# Critical Dzyaloshinskii-Moriya constant: where the domain wall energy vanishes

## What I want to show

A perpendicular film has exchange stiffness $A$, effective anisotropy $K$ and interfacial Dzyaloshinskii-Moriya (DM) constant $D$. I want two statements:

- The lowest wall energy per wall area is $\sigma = 4\sqrt{AK}-\pi|D|$, and a Néel wall has it.
- The uniform state has the lowest mean energy up to
$$D_c=\frac{4}{\pi}\sqrt{AK},$$
and for $|D|>D_c$ a Néel cycloid lies below it.

The second statement compares energies. It does not say that the uniform state becomes locally unstable at $D_c$, and I return to that point after the first derivation.

## Energy and conventions

The film normal is $z$. The unit magnetisation $\mathbf m$ depends on $x$ alone, and a prime means $d/dx$. Per volume of magnetic material I take

$$w=A|\mathbf m'|^2+K(1-m_z^2)+D\,(m_z m_x'-m_x m_z'),\qquad A>0,\;K>0 .$$

The uniform states $m_z=\pm1$ have $w=0$. The sign of $D$ is fixed by this expression. Magnetostatics enters as a local shape term inside $K$.

I let $\mathbf m$ turn in one vertical plane, at a fixed angle $\varphi$ to the $x$ axis:

$$\mathbf m=(\sin\theta\cos\varphi,\;\sin\theta\sin\varphi,\;\cos\theta).$$

Here $\theta(x)$ may take any real value, so it counts turns. Then $|\mathbf m'|^2=\theta'^2$ and $1-m_z^2=\sin^2\theta$. The DM bracket becomes

$$m_zm_x'-m_xm_z'=\cos\varphi\,(\cos^2\theta+\sin^2\theta)\,\theta'=\cos\varphi\;\theta' .$$

The energy density is therefore

$$w=A\theta'^2+K\sin^2\theta+D\cos\varphi\;\theta'. \tag{1}$$

The values $\varphi=0,\pi$ give Néel rotation and $\varphi=\pm\pi/2$ give Bloch rotation. The last term is a total derivative, so its integral depends on the end values of $\theta$ and not on the path between them. I also use the length $\delta=\sqrt{A/K}$.

I compare periodic textures. If $\mathbf m$ repeats after a length $L$, then $\theta(x+L)=\theta(x)+2\pi N$ with an integer $N$, the winding number. The length $L$ is free.

## First derivation: completing the square

**The single wall.** I take a wall with $\theta=0$ far to the left and $\theta=\pi$ far to the right. The first two terms of (1) can be written as

$$A\theta'^2+K\sin^2\theta=\left(\sqrt A\,|\theta'|-\sqrt K\,|\sin\theta|\right)^2+2\sqrt{AK}\,|\sin\theta|\,|\theta'| .$$

The square is not negative, so I can drop it for a lower bound:

$$\int(A\theta'^2+K\sin^2\theta)\,dx\;\ge\;2\sqrt{AK}\int|\sin\theta|\,\theta'\,dx=2\sqrt{AK}\int_0^\pi\sin\theta\,d\theta=4\sqrt{AK}.$$

Equality requires $\theta'=|\sin\theta|/\delta$. This equation has the solution

$$\theta(x)=2\arctan e^{x/\delta},$$

for which $\sin\theta=1/\cosh(x/\delta)$ and $\theta'=\sin\theta/\delta$. The bound is thus reached.

The DM term adds $\pi D\cos\varphi$ whatever the profile. I can therefore minimise over profile and angle separately. The lowest value of $D\cos\varphi$ is $-|D|$, at $\varphi=\pi$ for $D>0$ and at $\varphi=0$ for $D<0$. Both are Néel rotations, and the wall energy is

$$\sigma=4\sqrt{AK}-\pi|D| . \tag{2}$$

It vanishes at $|D|=4\sqrt{AK}/\pi=D_c$.

**No periodic texture wins below $D_c$.** A zero of $\sigma$ for one wall does not yet settle the comparison with every periodic texture of the class. I apply the same square over one repeat length $L$ with winding number $N$:

$$\int_0^L(A\theta'^2+K\sin^2\theta)\,dx\;\ge\;2\sqrt{AK}\,\left|\int_0^L|\sin\theta|\,\theta'\,dx\right|=8\sqrt{AK}\,|N| .$$

The last step uses $\int|\sin\theta|\,d\theta=4$ over a full turn. The DM term integrates to $2\pi N D\cos\varphi$, which is at least $-2\pi|N||D|$. Together,

$$\int_0^L w\,dx\;\ge\;2|N|\left(4\sqrt{AK}-\pi|D|\right). \tag{3}$$

For $|D|\le D_c$ the right side is not negative, so no texture of the class lies below the uniform state.

**A cycloid wins above $D_c$.** Now I need one periodic texture with negative energy. The single-wall profile takes an infinite length to complete its half turn, so I speed up its tails. I choose a number $\eta$ between 0 and 1 and set

$$\theta'=\frac{M(\theta)}{\delta},\qquad M(\theta)=\max(|\sin\theta|,\eta).$$

A half turn now takes the finite length $\delta\int_0^\pi d\theta/M\le\pi\delta/\eta$, and repeating it gives a cycloid. With the favoured $\varphi$, one half turn has the energy

$$\int_0^\pi\left(A\theta'+\frac{K\sin^2\theta}{\theta'}\right)d\theta-\pi|D|
=\sqrt{AK}\int_0^\pi\left(M+\frac{\sin^2\theta}{M}\right)d\theta-\pi|D| .$$

Since $|\sin\theta|\le M$, the integrand is at most $2M$. Since $M\le|\sin\theta|+\eta$, the integral of $2M$ is at most $4+2\pi\eta$. The energy of a half turn is therefore at most

$$4\sqrt{AK}-\pi|D|+2\pi\eta\sqrt{AK}=-\pi(|D|-D_c)+2\pi\eta\sqrt{AK}.$$

For $|D|>D_c$ I choose $\eta<(|D|-D_c)/(2\sqrt{AK})$ and the bound is negative. This cycloid lies below the uniform state, which completes the first derivation.

**What "gives way" means.** For $N=0$ the DM term integrates to zero and the remaining energy is not negative, at any $D$. Within this class the uniform state therefore remains a minimum among textures without winding, even above $D_c$. The lower state has $N\neq0$. What changes sign at $D_c$ is the price of winding.

## Second derivation: the equilibrium cycloid and its period

I now start from the modulated state and do not use (2) or (3). I take the favoured Néel plane, so $D\cos\varphi=-|D|$ for rising $\theta$. I solve for the equilibrium rotation at a given half period $p$, and then let $p$ adjust.

**Equilibrium at fixed half period.** I fix $\theta(0)=0$ and $\theta(p)=\pi$. The energy density is smooth, strictly convex and quadratic in $\theta'$, and does not depend explicitly on $x$. By Tonelli's theorem a minimiser exists, and it satisfies the Euler-Lagrange equation

$$A\theta''=K\sin\theta\cos\theta .$$

The constant $D$ has dropped out, because its term is a total derivative. Multiplying by $2\theta'$ and integrating gives

$$A\theta'^2=K(\sin^2\theta+C) \tag{4}$$

with a constant $C$. A negative $C$ would make the right side negative at $\theta=0$. With $C=0$ the rotation from $0$ to $\pi$ would take an infinite length. Hence $C>0$, $\theta'$ never vanishes, and $\theta$ rises steadily. The half period is

$$p(C)=\delta\int_0^\pi\frac{d\theta}{\sqrt{\sin^2\theta+C}} . \tag{5}$$

It falls strictly from infinity to zero as $C$ runs from zero to infinity, so each $p$ belongs to one $C$.

**Energy of a half period.** By (4), $K\sin^2\theta=A\theta'^2-KC$. The energy of a half turn without its DM part is then

$$e=J-KCp,\qquad J(C)=2\int_0^\pi A\theta'\,d\theta=2\sqrt{AK}\int_0^\pi\sqrt{\sin^2\theta+C}\;d\theta .$$

Differentiating under the integral gives

$$\frac{dJ}{dC}=\sqrt{AK}\int_0^\pi\frac{d\theta}{\sqrt{\sin^2\theta+C}}=Kp .$$

It follows that

$$\frac{de}{dp}=Kp\frac{dC}{dp}-KC-Kp\frac{dC}{dp}=-KC .$$

**Choosing the period.** The mean energy density of the cycloid is $\bar w=(e-\pi|D|)/p$. Its derivative is

$$\frac{d\bar w}{dp}=\frac{-KCp-e+\pi|D|}{p^2}=\frac{\pi|D|-J}{p^2}. \tag{6}$$

The sign depends on $J$, which rises strictly with $C$ from the value

$$J(0)=2\sqrt{AK}\int_0^\pi\sin\theta\,d\theta=4\sqrt{AK}$$

to infinity. There are two cases.

1. If $\pi|D|\le4\sqrt{AK}$, then $J>\pi|D|$ at every finite $p$. The mean density falls steadily with $p$. In the form $\bar w=(J-\pi|D|)/p-KC$ it tends to zero as $p\to\infty$, so it is positive at every finite period. The uniform state is lower.
2. If $\pi|D|>4\sqrt{AK}$, one value $C_*$ satisfies $J(C_*)=\pi|D|$. By (6), $\bar w$ falls for shorter periods and rises for longer ones. The minimum is
$$\bar w_{\min}=-KC_*<0 .$$

The boundary is again $|D|=4\sqrt{AK}/\pi=D_c$.

**Uneven spacing, other planes, other windings.** Take a periodic texture with $N>0$ turns in the favoured sense, with the origin placed so that $\theta(0)=0$. I cut its repeat length where $\theta$ first reaches $\pi,2\pi,\dots,(2N-1)\pi$. Each piece joins neighbouring multiples of $\pi$, so its energy is at least that of the equilibrium half turn of equal length. In case 1 each piece has positive energy. In case 2 each piece has at least $\bar w_{\min}$ times its length. Uneven spacing thus gains nothing.

Another plane replaces $|D|$ by $|D\cos\varphi|$, which cannot lower the minimum because $C_*$ rises with $|D|$. The opposite winding has a DM term that is not negative. Without winding the DM term integrates to zero. This completes the second derivation.

**Closed form.** With $m=1/(1+C_*)$ and the complete elliptic integrals

$$\mathcal E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2t}\;dt,\qquad \mathcal K(m)=\int_0^{\pi/2}\frac{dt}{\sqrt{1-m\sin^2t}},$$

the equilibrium cycloid above $D_c$ obeys

$$\frac{\mathcal E(m)}{\sqrt m}=\frac{|D|}{D_c},\qquad 2p=4\delta\sqrt m\,\mathcal K(m),\qquad \bar w_{\min}=-K\,\frac{1-m}{m}. \tag{7}$$

As $|D|$ falls to $D_c$, $C_*$ goes to zero and the full period $2p$ diverges. The cycloid dilutes into separate walls, and (4) turns into the wall equation of the first derivation. That is where the two routes meet.

## What each route assumes

Both routes share these premises:

- $\mathbf m$ is a unit vector that varies along $x$ alone and turns in one fixed vertical plane. Textures that also vary along $y$, such as skyrmions, lie outside both proofs.
- $A$, $K$ and $D$ are constants, with $A>0$ and $K>0$.
- Magnetostatics is a local term inside $K$.
- There is no applied field, no edge and no thermal fluctuation.
- The repeat length can adjust freely.

The routes differ in what else they need:

| | Completing the square | Equilibrium cycloid |
|---|---|---|
| Smoothness of $\theta$ | piecewise differentiable is enough | twice differentiable minimiser |
| Existence of a minimiser | not needed | supplied by Tonelli's theorem |
| Equation of equilibrium | not needed for the bounds | needed, with its first integral |
| Proof above $D_c$ | a trial cycloid of negative energy | the minimum over the period |
| Extra output | wall energy and wall profile | period and energy of the cycloid |

## A model multilayer with tuned Fe thickness

I apply the result to a model of the Ir/Fe/Co/Pt kind. Fe and Co act as one magnetic layer of thickness $t=t_{\mathrm{Co}}+t_{\mathrm{Fe}}$, with one $A$ and one saturation magnetisation $M_s$. The interfaces contribute a fixed anisotropy $K_s$ per area and a fixed DM strength $D_s$ per length. I average both over the layer:

$$K=\frac{K_s}{t}-K_d,\qquad K_d=\tfrac12\mu_0M_s^2,\qquad D=\frac{D_s}{t}.$$

The assumed parameters are $A$ = 10 pJ/m, $M_s$ = 1000 kA/m, $K_s$ = 1 mJ/m² and $D_s$ = 1.5 pJ/m. The Co thickness is set to 0.9 nm. All numbers below belong to this model.

Setting $D=D_c$ and multiplying by $\pi t$ gives

$$\pi D_s=4\sqrt{A\,(K_st-K_dt^2)}.$$

The right side peaks at $t=K_s/(2K_d)$, which is 0.796 nm here and thus less than the Co thickness alone. Adding Fe therefore raises $D/D_c$ steadily until $K$ reaches zero. The crossing is the larger root,

$$t_c=\frac{K_s+\sqrt{K_s^2-\pi^2D_s^2K_d/(4A)}}{2K_d}.$$

This gives $t_c$ = 1.44 nm, or an Fe thickness of 0.538 nm. One thickness on each side shows the change of sign:

| Quantity | thinner Fe | thicker Fe |
|---|---|---|
| $t_{\mathrm{Fe}}$ (nm) | 0.3 | 0.6 |
| $K$ (kJ/m³) | 205 | 38.3 |
| $D$ (mJ/m²) | 1.25 | 1 |
| $D_c$ (mJ/m²) | 1.82 | 0.788 |
| $\sigma$ (mJ/m²) | 1.80 | −0.665 |
| Lowest state | uniform | cycloid |

Between the two columns $D$ falls, yet the film crosses into the cycloid, because $D_c$ falls further. The thicker Fe layer lowers $K$, and $D_c$ follows $\sqrt K$.

Both $D$ and $D_c$ fall as Fe is added, but $D_c$ starts higher and drops below $D$ at an Fe thickness of 0.538 nm. The two are plotted against $t_{\mathrm{Fe}}$ for a fixed Co thickness of 0.9 nm, with $A$ = 10 pJ/m, $M_s$ = 1000 kA/m, $K_s$ = 1 mJ/m² and $D_s$ = 1.5 pJ/m. The uniform state is lowest to the left of the crossing and the cycloid to the right.

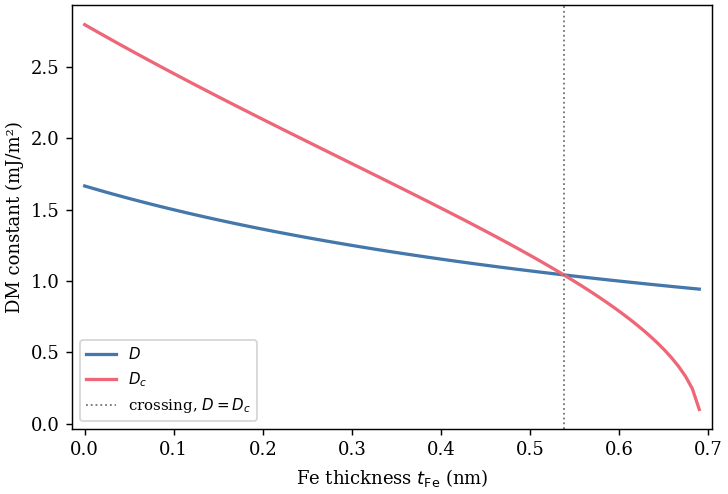

For the thicker layer, (7) gives $m$ = 0.832, a full period of 138 nm and a mean energy density of −7.76 kJ/m³ relative to the uniform state.